## Oxygen threshold for a steady silica film that loses SiO

A silica film on silicon thickens at its inner interface and loses material at its outer surface as SiO vapour. Let $p$ be the O$_2$ pressure at the outer surface and $x$ the film thickness. With growth rate $bp/(b/l+2x)$ and loss rate $c\,p^{-1/2}$, a positive steady thickness exists if and only if

$$p>p^*=\left(\frac{c}{l}\right)^{2/3},\qquad\text{and then}\qquad x_s=\frac b2\left(\frac{p^{3/2}}{c}-\frac1l\right).$$

The derivation below obtains both rate laws, solves their balance, proves that the steady film is stable, and relates the surface pressure $p$ to the pressure in the gas supply.

### 1. Premises and conventions

The film is flat, continuous and laterally uniform. Temperature $T$ and total pressure $P$ are fixed. Pressures are partial pressures, $P^\circ$ is the standard pressure, and rates of growth and loss are positive rates of change of thickness. The symbol $\Omega$ denotes the silica volume per SiO$_2$ formula unit. The following premises define the model.

1. O$_2$ dissolves in the outer face of the film in equilibrium with the gas, with concentration $Sp$, where $S$ is a constant solubility.
2. Dissolved O$_2$ crosses the film by Fick diffusion with a constant diffusivity $D_{\rm ox}$. Its flux is uniform through the film at each instant.
3. At the inner interface O$_2$ reacts irreversibly by $\mathrm{Si+O_2\to SiO_2}$. The reaction flux is $k_iC_i$, where $C_i$ is the dissolved concentration there and $k_i$ is a constant.
4. The outer face is in equilibrium with SiO and O$_2$ in the adjoining gas. The gases are ideal, and solid silica has unit activity.
5. SiO leaves through a stagnant argon layer of thickness $\delta$. It obeys Fick's law without a convective term, does not react in the layer, and has zero pressure at the far side.
6. No SiO escapes from the inner interface, so the outer face is the sole place of loss.

The constants $b$, $l$ and $c$ are positive. Their dimensions are

$$[b]=\frac{\text{length}^2}{\text{time}\cdot\text{pressure}},\qquad [l]=\frac{\text{length}}{\text{time}\cdot\text{pressure}},\qquad [c]=\frac{\text{length}\cdot\text{pressure}^{1/2}}{\text{time}} .$$

Thus $c/l$ has the dimension of pressure to the power $3/2$, and $(c/l)^{2/3}$ is a pressure.

### 2. Growth rate

By premise 2 the concentration profile across the film is linear. The diffusive flux equals the reaction flux at the inner interface:

$$J_g=\frac{D_{\rm ox}}{x}(Sp-C_i)=k_iC_i .$$

Multiplication of the second equality by $x/D_{\rm ox}$ gives

$$Sp-C_i=\frac{k_ix}{D_{\rm ox}}C_i,\qquad C_i=\frac{Sp}{1+k_ix/D_{\rm ox}} .$$

The flux is therefore

$$J_g=\frac{k_iSp}{1+k_ix/D_{\rm ox}} .$$

Each O$_2$ molecule that reacts makes one SiO$_2$ unit and adds the volume $\Omega$. The growth rate is $G=\Omega J_g$. Define

$$l=\Omega Sk_i,\qquad b=2\Omega SD_{\rm ox},\qquad A=\frac bl=\frac{2D_{\rm ox}}{k_i}.$$

Since $k_i/D_{\rm ox}=2/A$, the growth rate becomes

$$G(x)=\frac{lp}{1+2x/A}=\frac{bp}{A+2x}. \tag{1}$$

This is the linear-parabolic law $B/(A+2x)$ with $B=bp$ and $B/A=lp$. The length $A$ does not depend on pressure, because $B$ and $B/A$ are both proportional to $p$.

### 3. Loss rate

The outer face obeys the equilibrium

$$\mathrm{SiO_2(s)\rightleftharpoons SiO(g)+\tfrac12O_2(g)} .$$

Let $\Delta G^\circ$ be the standard Gibbs energy of this reaction per mole as written. With unit activity for the solid,

$$K=\exp\!\left(-\frac{\Delta G^\circ}{R_gT}\right)=\frac{p_{\rm SiO}}{P^\circ}\left(\frac p{P^\circ}\right)^{1/2},$$

where $R_g$ is the gas constant. Solving for the SiO pressure gives

$$p_{\rm SiO}=K(P^\circ)^{3/2}p^{-1/2}. \tag{2}$$

On a volatility diagram of $\log p_{\rm SiO}$ against $\log p$, equation (2) is a line of slope $-1/2$.

In the stagnant layer the steady SiO profile is linear. The ideal-gas number density at the surface is $p_{\rm SiO}/(k_BT)$, and it is zero at distance $\delta$. With $D_g$ the diffusivity of SiO in argon, the outward flux is

$$J_{\rm SiO}=\frac{D_g\,p_{\rm SiO}}{\delta k_BT}.$$

Each departing SiO molecule removes one SiO$_2$ unit from the film, while the remaining oxygen atom leaves as half an O$_2$ molecule. The loss rate is $\mathcal R=\Omega J_{\rm SiO}$, or

$$\mathcal R=c\,p^{-1/2},\qquad c=\frac{\Omega D_gK(P^\circ)^{3/2}}{\delta k_BT}. \tag{3}$$

This rate is independent of $x$ as long as a film is present.

### 4. Steady thickness and threshold

The thickness changes at the difference between the two rates:

$$\frac{dx}{dt}=\frac{bp}{A+2x}-c\,p^{-1/2}. \tag{4}$$

**Existence.** At fixed $p$, the growth rate (1) decreases strictly and continuously with $x$. It starts at $lp$ for $x=0$ and tends to zero as $x\to\infty$. It therefore takes each value between zero and $lp$ once, at a positive thickness. The loss rate is positive, so a positive steady thickness exists if and only if

$$c\,p^{-1/2}<lp .$$

Multiplication by the positive quantity $p^{1/2}/l$ gives $p^{3/2}>c/l$. Because $p^{3/2}$ increases with $p$, this is equivalent to

$$p>p^*=\left(\frac cl\right)^{2/3}. \tag{5}$$

**Thickness.** Setting the right side of (4) to zero and clearing denominators gives

$$A+2x_s=\frac{b\,p^{3/2}}c .$$

Subtraction of $A=b/l$ and division by two yield

$$x_s=\frac b2\left(\frac{p^{3/2}}c-\frac1l\right). \tag{6}$$

At $p=p^*$ this root is zero, and below $p^*$ it is negative. Both results agree with the existence condition.

**Reduced form.** Since $c=l(p^*)^{3/2}$, equation (6) can be written

$$x_s=\frac A2\left[\left(\frac p{p^*}\right)^{3/2}-1\right]. \tag{7}$$

The threshold contains $l$ and $c$, but not $b$. The reason follows from (1): the diffusion resistance of the film vanishes as $x\to0$, and the interface reaction then sets the growth rate. The constant $b$ enters the thickness scale $A/2$.

Equation (7) can also be inverted. The surface pressure that holds a chosen thickness $x$ is

$$p_h(x)=p^*\left(1+\frac{2x}A\right)^{2/3}. \tag{8}$$

On a plot of log rate against $\log p$, growth at fixed thickness has slope $1$ and loss has slope $-1/2$. For zero thickness the lines cross at $p^*$. A thickness $x$ lowers the growth line by $\log(1+2x/A)$. The difference of slopes is $3/2$, so the crossing shifts to the right by two thirds of that amount, as (8) states.

**Slope at the threshold.** Put $s=p/p^*$. Division of (7) by the constant $A$ and differentiation give

$$\frac{d}{ds}\left(\frac{x_s}{A}\right)=\frac{3}{4}\sqrt{s},$$

which equals $3/4$ at $s=1$. Since the derivative increases with $s$, the thickness for $s>1$ lies above its tangent at the threshold:

$$\frac{x_s}{A}>\frac{3}{4}\left(\frac p{p^*}-1\right).$$

### 5. Stability and time to reach the steady state

Hold $p$ fixed in time and define

$$\xi=\frac{2x}A,\qquad r=\frac{lp}{\mathcal R}=\left(\frac p{p^*}\right)^{3/2}.$$

Equation (4) becomes

$$\frac{d\xi}{dt}=\frac{2\mathcal R}A\left(\frac r{1+\xi}-1\right)=\frac{2\mathcal R}A\,\frac{r-1-\xi}{1+\xi}. \tag{9}$$

For $r>1$ the steady value is $\xi_s=r-1>0$. The right side of (9) is positive for $0\le\xi<\xi_s$ and negative for $\xi>\xi_s$. A thinner film grows and a thicker film shrinks, so every positive initial thickness moves towards $x_s$.

To integrate (9), write

$$\frac{1+\xi}{r-1-\xi}=-1+\frac r{r-1-\xi}.$$

The time taken to pass from $\xi_0$ to $\xi$ is then

$$t=\frac A{2\mathcal R}\left[r\ln\frac{r-1-\xi_0}{r-1-\xi}-(\xi-\xi_0)\right], \tag{10}$$

provided that $\xi_0$ and $\xi$ lie on the same side of $r-1$. For $r>1$ this time diverges as $\xi\to\xi_s$. The film approaches its steady thickness without crossing it.

For $r<1$ the right side of (9) is negative for all $\xi\ge0$. Setting $\xi=0$ in (10) gives the lifetime of an initial film:

$$t_v=\frac A{2\mathcal R}\left[\xi_0+r\ln\frac{1-r+\xi_0}{1-r}\right]. \tag{11}$$

This lifetime is finite. At $r=1$, equation (10) reduces to

$$t=\frac A{2\mathcal R}\left[\ln\frac{\xi_0}{\xi}+\xi_0-\xi\right],$$

which diverges as $\xi\to0$. A film at the threshold thins without limit but does not vanish in a finite time.

The relaxation time for a small deviation from a positive steady thickness follows from the derivative of (4) at $x_s$:

$$-\frac1\tau=-\frac{2bp}{(A+2x_s)^2}=-\frac{2c^2}{bp^2},\qquad \tau=\frac{bp^2}{2c^2}. \tag{12}$$

The middle step uses $A+2x_s=bp^{3/2}/c$. The deviation decays as $e^{-t/\tau}$ to first order.

The rate itself also has a simple bound. For $p>p^*$ and $x\ge0$, growth lies between zero and $lp$, while loss is positive and less than $lp$. Their difference therefore satisfies

$$\left|\frac{dx}{dt}\right|<lp. \tag{13}$$

This bound applies to films of any thickness above the threshold.

### 6. Oxygen pressure in the gas supply

The pressure $p$ in the preceding formulas belongs to the outer surface. Let $p_\infty$ be the O$_2$ pressure at the far side of the stagnant layer, and let O$_2$ cross the same layer by Fick diffusion with diffusivity $D_O$. At steady thickness the growth and loss fluxes are equal, $J_g=J_{\rm SiO}$. Growth consumes one O$_2$ molecule per SiO$_2$ unit, and decomposition at the outer face returns half a molecule. The net O$_2$ flux towards the surface is thus

$$J_g-\tfrac12J_{\rm SiO}=\tfrac12J_{\rm SiO}.$$

The corresponding overall reaction is

$$\mathrm{Si(s)+\tfrac12O_2(g)\to SiO(g)} .$$

A steady film therefore transmits a continuing consumption of silicon, although its own thickness is constant. Fick's law for both gases gives

$$\frac{D_O(p_\infty-p)}{\delta k_BT}=\frac{D_gp_{\rm SiO}}{2\delta k_BT}.$$

With (2), the supply pressure is

$$p_\infty=p+\frac a{p^{1/2}},\qquad a=\frac{D_g}{2D_O}K(P^\circ)^{3/2}. \tag{14}$$

Its derivative with respect to $p$ is $1-(a/2)p^{-3/2}$. If $a/2<c/l$, this derivative is positive for all $p\ge p^*$. The condition for a positive steady film then carries over to the supply as

$$p_\infty>p^*+\frac a{(p^*)^{1/2}} . \tag{15}$$

### 7. Effect of argon pressure

Take the gas diffusivity at fixed temperature to be inversely proportional to total pressure:

$$D_g(P)=D_{\rm ref}\frac{P_{\rm ref}}P .$$

With $\delta$ fixed, equation (3) gives $c\propto P^{-1}$. The threshold (5) then obeys

$$p^*\propto P^{-2/3}. \tag{16}$$

A higher argon pressure slows the escape of SiO and lowers the oxygen pressure needed to balance it.

### 8. Numerical illustration

Consider a model oxide on silicon at 1400 K in argon at 0.1 bar, with a surface O$_2$ pressure of 4.5 × 10⁻⁸ bar. The trace oxygen is ignored in the total pressure. The standard pressure and the reference pressure for diffusion are both 1 bar. The remaining inputs are assumed parameters of the model:

| Assumed parameter | Value |
|---|---|
| Reaction Gibbs energy $\Delta G^\circ$ at the stated temperature | 450 kJ/mol |
| Volume per SiO$_2$ unit $\Omega$ | 0.045 nm³ |
| SiO diffusivity $D_{\rm ref}$ at the stated temperature and reference pressure | 2 cm²/s |
| Stagnant-layer thickness $\delta$ | 10 mm |
| Linear growth constant $l$ | 0.1 nm/(s bar) |
| Parabolic growth constant $b$ | 8 nm²/(s bar) |
| Diffusivity ratio $D_g/D_O$ | 0.8 |

**Loss constant.** The equilibrium constant is $K=$ 1.62 × 10⁻¹⁷. At the stated argon pressure, $D_g=$ 20 cm²/s. Equation (3) gives

$c=$ 7.56 × 10⁻¹³ nm s⁻¹ bar$^{1/2}$.

**Threshold.** Equation (5) gives $p^*=$ 3.85 × 10⁻⁸ bar. The chosen surface pressure is 1.17 times this threshold, so a positive steady thickness exists.

The plot below shows the loss rate and the growth rate at three fixed thicknesses against the surface O$_2$ pressure, for 1400 K, 0.1 bar of argon and the assumed parameters in the table. The growth line for zero thickness meets the loss line at $p^*$. For thicknesses of 40 nm and 120 nm the growth line lies lower, and the crossing moves to 6.12 × 10⁻⁸ bar and 9.71 × 10⁻⁸ bar.

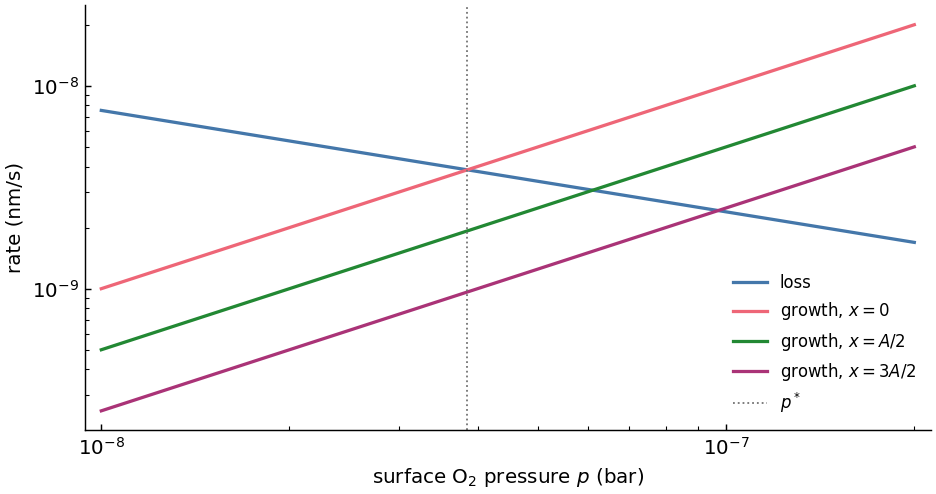

**Thickness.** The length $A=b/l$ is 80 nm. Equation (6) gives

$x_s=$ **10.5 nm**.

At this thickness, growth and loss each proceed at 3.56 × 10⁻⁹ nm/s.

**Supply pressure.** Equation (2) gives $p_{\rm SiO}=$ 7.66 × 10⁻¹⁴ bar at the surface. The O$_2$ pressure drop across the stagnant layer is 3.06 × 10⁻¹⁴ bar, or a fraction 6.81 × 10⁻⁷ of the surface pressure. The condition $a/2<c/l$ is satisfied, so the threshold also applies to the supply in the form (15).

**Time scale.** Equation (12) gives a relaxation time of 1.42 × 10¹⁰ s. By (13), the thickness of any film at this surface pressure changes by less than 1.62 × 10⁻⁵ nm during 3600 s. In this model the value $x_s$ is therefore a long-time limit. The threshold fixes whether a positive limiting thickness exists, while the rates fix how much of the approach takes place during a given anneal.